Response of an overdamped junction from the Martin-Siggia-Rose weight

1. Model and question

Take a model of a niobium Josephson junction with phase difference x and no capacitance. Its critical current I_c = 2 μA and shunt resistance R = 10 Ω are assumed values, taken independent of temperature. All numbers below belong to this model. The bias is I = 1 μA and the temperature T = 4 K.

The voltage is (ħ/2e) dx/dt, with e > 0. The shunt adds classical Gaussian white noise I_n of zero mean:

(ħ/2eR) dx/dt = I − I_c sin x + I_n,  ⟨I_n(t) I_n(t′)⟩ = (2k_BT/R) δ(t − t′).

Set τ = ω_c t with ω_c = 2eRI_c/ħ. A dot means d/dτ, and a prime on a function means d/dx. Then

ẋ = A(x) + ξ,  ⟨ξ(τ) ξ(τ′)⟩ = 2D δ(τ − τ′),  (1)

A = −U′ = j − sin x,  U = −jx − cos x,  j = I/I_c,  D = 2ek_BT/(ħI_c).

Here j = 0.500, D = 0.0839 and ω_c = 6.08 × 10¹⁰ s⁻¹. The steady mean voltage is V = RI_c v, with v = ⟨ẋ⟩.

Question. How does V respond when (a) I, (b) T, (c) I_c or (d) R is multiplied by f = 1.1, the others being fixed? (e) What follows from changing the time slicing of the path integral, with and without its Jacobian?

2. Weight of a path

Fix x₀ and take N steps of length ε. With Δ_k = x_(k+1) − x_k and 0 ≤ θ ≤ 1, slice (1) as

η_k = Δ_k − εA(x̄_k),  x̄_k = x_k + θΔ_k.  (2)

The kicks η_k are independent Gaussians of variance 2Dε. To leading order a kick moves x̄_k by θη_k, so θ is the equal-time value θ(0) of the step function in the causal response.

Write the density of each kick as a Fourier integral over a real response variable x̂:

(4πDε)^(−1/2) exp(−η²/4Dε) = ∫ (dx̂/2π) exp(−i x̂η − εDx̂²).  (3)

Change variables from η₀, …, η_(N−1) to x₁, …, x_N. No kick depends on a position later than the end of its step, so the matrix of derivatives is triangular. Its diagonal entries 1 − θεA′(x̄_k) are positive for ε < 1, because |A′| ≤ 1. For ε → 0 at fixed Nε the Jacobian is

∏_k [1 − θεA′(x̄_k)] → exp(−θ ∫ A′ dτ).

The weight is therefore exp(−S), with measure ∏_k dx_(k+1) dx̂_k/2π and the Martin-Siggia-Rose action

S = ∫ dτ [ i x̂(ẋ − A) + Dx̂² + θA′ ].  (4)

Itô slicing, θ = 0, has unit Jacobian. Integrating out x̂ with (3) leaves (ẋ − A)²/4D + θA′ under the time integral. Midpoint slicing, θ = 1/2, gives the Onsager-Machlup Lagrangian

L = (ẋ − A)²/4D + A′/2.  (5)

At the midpoint the ordinary chain rule holds: ∫ Aẋ dτ = U(start) − U(end).

3. Prediction by reasoning

Take 0 < j < 1 and weak noise, D → 0. A well lies at x_a = arcsin j and the next barrier top at x_b = π − arcsin j. Their distance is 2 arccos j, and U″ = ±κ at these points, with κ = √(1 − j²). The voltage comes from slips of 2π between wells.

Direction. Reversing a path changes the sign of the cross term −Aẋ/2D in (5) and leaves the other terms unchanged. A forward slip lowers U by 2πj. Its reverse thus has the relative weight exp(−2πj/D) = 5.5 × 10⁻¹⁷, and the estimate drops backward slips.

Cost. The first term of (5) is of order 1/D and the Jacobian term of order D⁰, so the first sets the leading exponent. Since (ẋ − A)² = (ẋ + A)² − 4Aẋ, a path from x_a to x_b has

∫ (ẋ − A)² dτ/4D = ∫ (ẋ + A)² dτ/4D + B,

B = [U(x_b) − U(x_a)]/D = 2(κ − j arccos j)/D = 8.16.  (6)

The lower bound B is approached along ẋ = −A, the relaxation path run backwards. The descent along ẋ = A adds nothing at order 1/D. Holding the dimensionless prefactor fixed, estimate

V ∝ RI_c exp(−B).

For a parameter p define s = ∂ ln V/∂ ln p from this estimate. Multiplying p by f should multiply V by about f^s.

(a) Bias. More tilt lowers the barrier in proportion to the distance from well to top: ∂B/∂j = −2 arccos j/D. The voltage rises, with s = 2j arccos j/D = 12.5.

(b) Temperature. The potential is unchanged and B ∝ 1/T. The voltage rises, with s = B = 8.16.

(c) Critical current. Both j and D fall as 1/I_c, so ∂B/∂ ln I_c = B + 2j arccos j/D = 2κ/D. Including the factor I_c in front, s = 1 − 2κ/D = −19.6. The voltage falls.

(d) Resistance. R occurs in neither j nor D. The weight in scaled time is unchanged and the clock ω_c runs faster, so s = 1.

(e) Slicing. Moving the evaluation point from the midpoint to x̄_k changes the cross term −AΔ_k/2D of each step by −(θ − 1/2)A′Δ_k²/2D. In the sum over steps Δ_k² may be replaced by 2Dε, its quadratic variation. The change is then −(θ − 1/2)εA′, and adding the Jacobian term θεA′ restores εA′/2. So V should not depend on θ.

Omitting the Jacobian at θ = 1/2 multiplies each path by exp(∫ A′ dτ/2). Near the well A′ ≈ −κ. The total weight should then decay in physical time at a rate of about κω_c/2 = 2.63 × 10¹⁰ s⁻¹.

4. Calculation of the voltage

Solving (2) for one step gives Δ_k = η_k + εA + θεA′η_k + O(ε²), with A and A′ taken at x_k and η_k counted as order √ε. Hence

⟨Δ_k⟩ = εA + O(ε²),  ⟨Δ_k²⟩ = 2Dε + O(ε²),

and higher moments are O(ε²). For every θ the weight (4) thus propagates the density P by the same Fokker-Planck equation,

∂P/∂τ = −∂J/∂x,  J = AP − DP′.

This confirms the first prediction in (e).

In the steady state take P periodic and normalised on one period. The current J is constant, and v = ∫ AP dx = 2πJ. Integrate (P e^(U/D))′ = −(J/D) e^(U/D) over a period, using U(x + 2π) = U(x) − 2πj:

P(x) = J/[D(1 − e^(−2πj/D))] × ∫₀^(2π) dy exp{[U(x + y) − U(x)]/D}.  (7)

Here U(x + y) − U(x) = −jy + 2 sin(y/2) sin(x + y/2). In the normalisation of P, the integral over x gives 2π e^(−jy/D) I₀(z), where z = (2/D) sin(y/2) and I₀, I₁ denote modified Bessel functions. Therefore, for any D > 0,

V = RI_c D (1 − e^(−2πj/D))/W,  W = ∫₀^(2π) dy e^(−jy/D) I₀(z).  (8)

For D → 0 at fixed 0 < j < 1, use I₀(z) ≈ e^z/√(2πz). The exponent [2 sin(y/2) − jy]/D peaks at y = 2 arccos j, with value B and second derivative −κ/2D. Laplace's method gives W ≈ (D/κ) e^B, so

V ≈ RI_c κ exp(−B).  (9)

This recovers the exponent (6) and supplies the prefactor κ. At the starting point (8) gives V = 4.73 nV and (9) gives 4.94 nV.

Ratio of new to old voltage when one parameter is multiplied by 1.1:

Parameter | reasoning, f^s | weak noise, (9) | integral, (8)
(a) I | 3.29 | 3.24 | 3.22
(b) T | 2.18 | 2.10 | 2.09
(c) I_c | 0.154 | 0.139 | 0.141
(d) R | 1.10 | 1.10 | 1.10

Every predicted sign is confirmed. Measured by the change of ln V, the critical current acts most strongly, followed by bias, temperature and resistance.

Only the curve for the critical current falls, and it is the steepest of the four where they cross at f = 1. Each shows the ratio of new to old voltage from (8) when one parameter is multiplied by f and the others stay at I = 1 μA, T = 4 K, I_c = 2 μA and R = 10 Ω. The estimates f^s, drawn for I and I_c, follow (8) near f = 1, but the one for I_c lies well above it at both ends of the range.

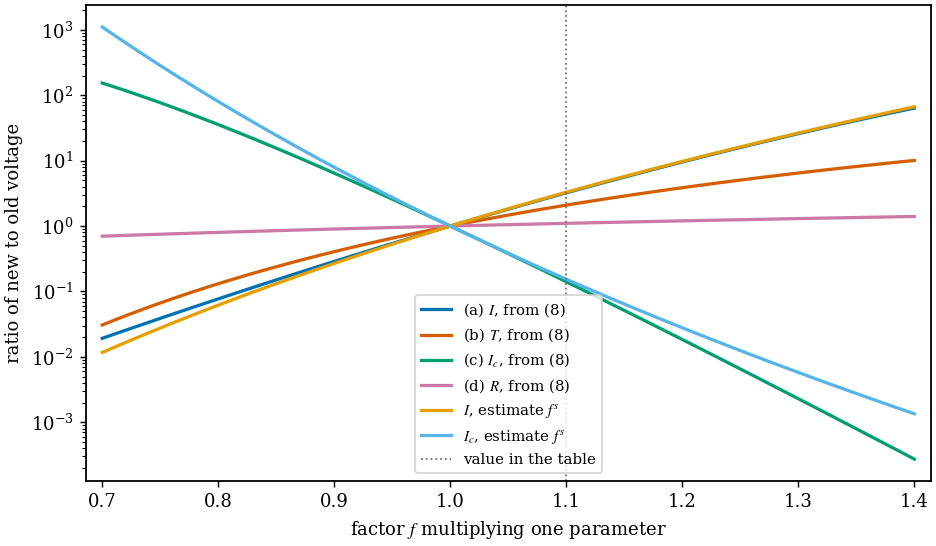

The power law f^s misses the ratios from (8) by at most 9.4 %. It leaves out the change of κ and the curvature of B as a function of ln p. Formula (9) includes both, and its largest deviation is 0.95 %.

5. Calculation of the lost weight

Without the Jacobian, one step from x_k carries the total weight

⟨1/[1 − θεA′(x̄_k)]⟩ = 1 + θεA′(x_k) + O(ε²),

where the average is over the kick. Start from the steady density (7) and set θ = 1/2. Since A′ = −cos x, the total weight initially decays in physical time at the rate γ = ω_c⟨cos x⟩/2.

To average over (7), put u = x + y/2 and write cos x = cos u cos(y/2) + sin u sin(y/2). The first term integrates to zero against exp(z sin u), and the second gives 2π sin(y/2) I₁(z). Thus

⟨cos x⟩ = (1/W) ∫₀^(2π) dy e^(−jy/D) sin(y/2) I₁(z) = 0.805.

This lies below the value κ = 0.866 at the bottom of the well. The rate is γ = 2.45 × 10¹⁰ s⁻¹, against the predicted 2.63 × 10¹⁰ s⁻¹. The term A′/2 in (5) cancels this loss and keeps the probability normalised.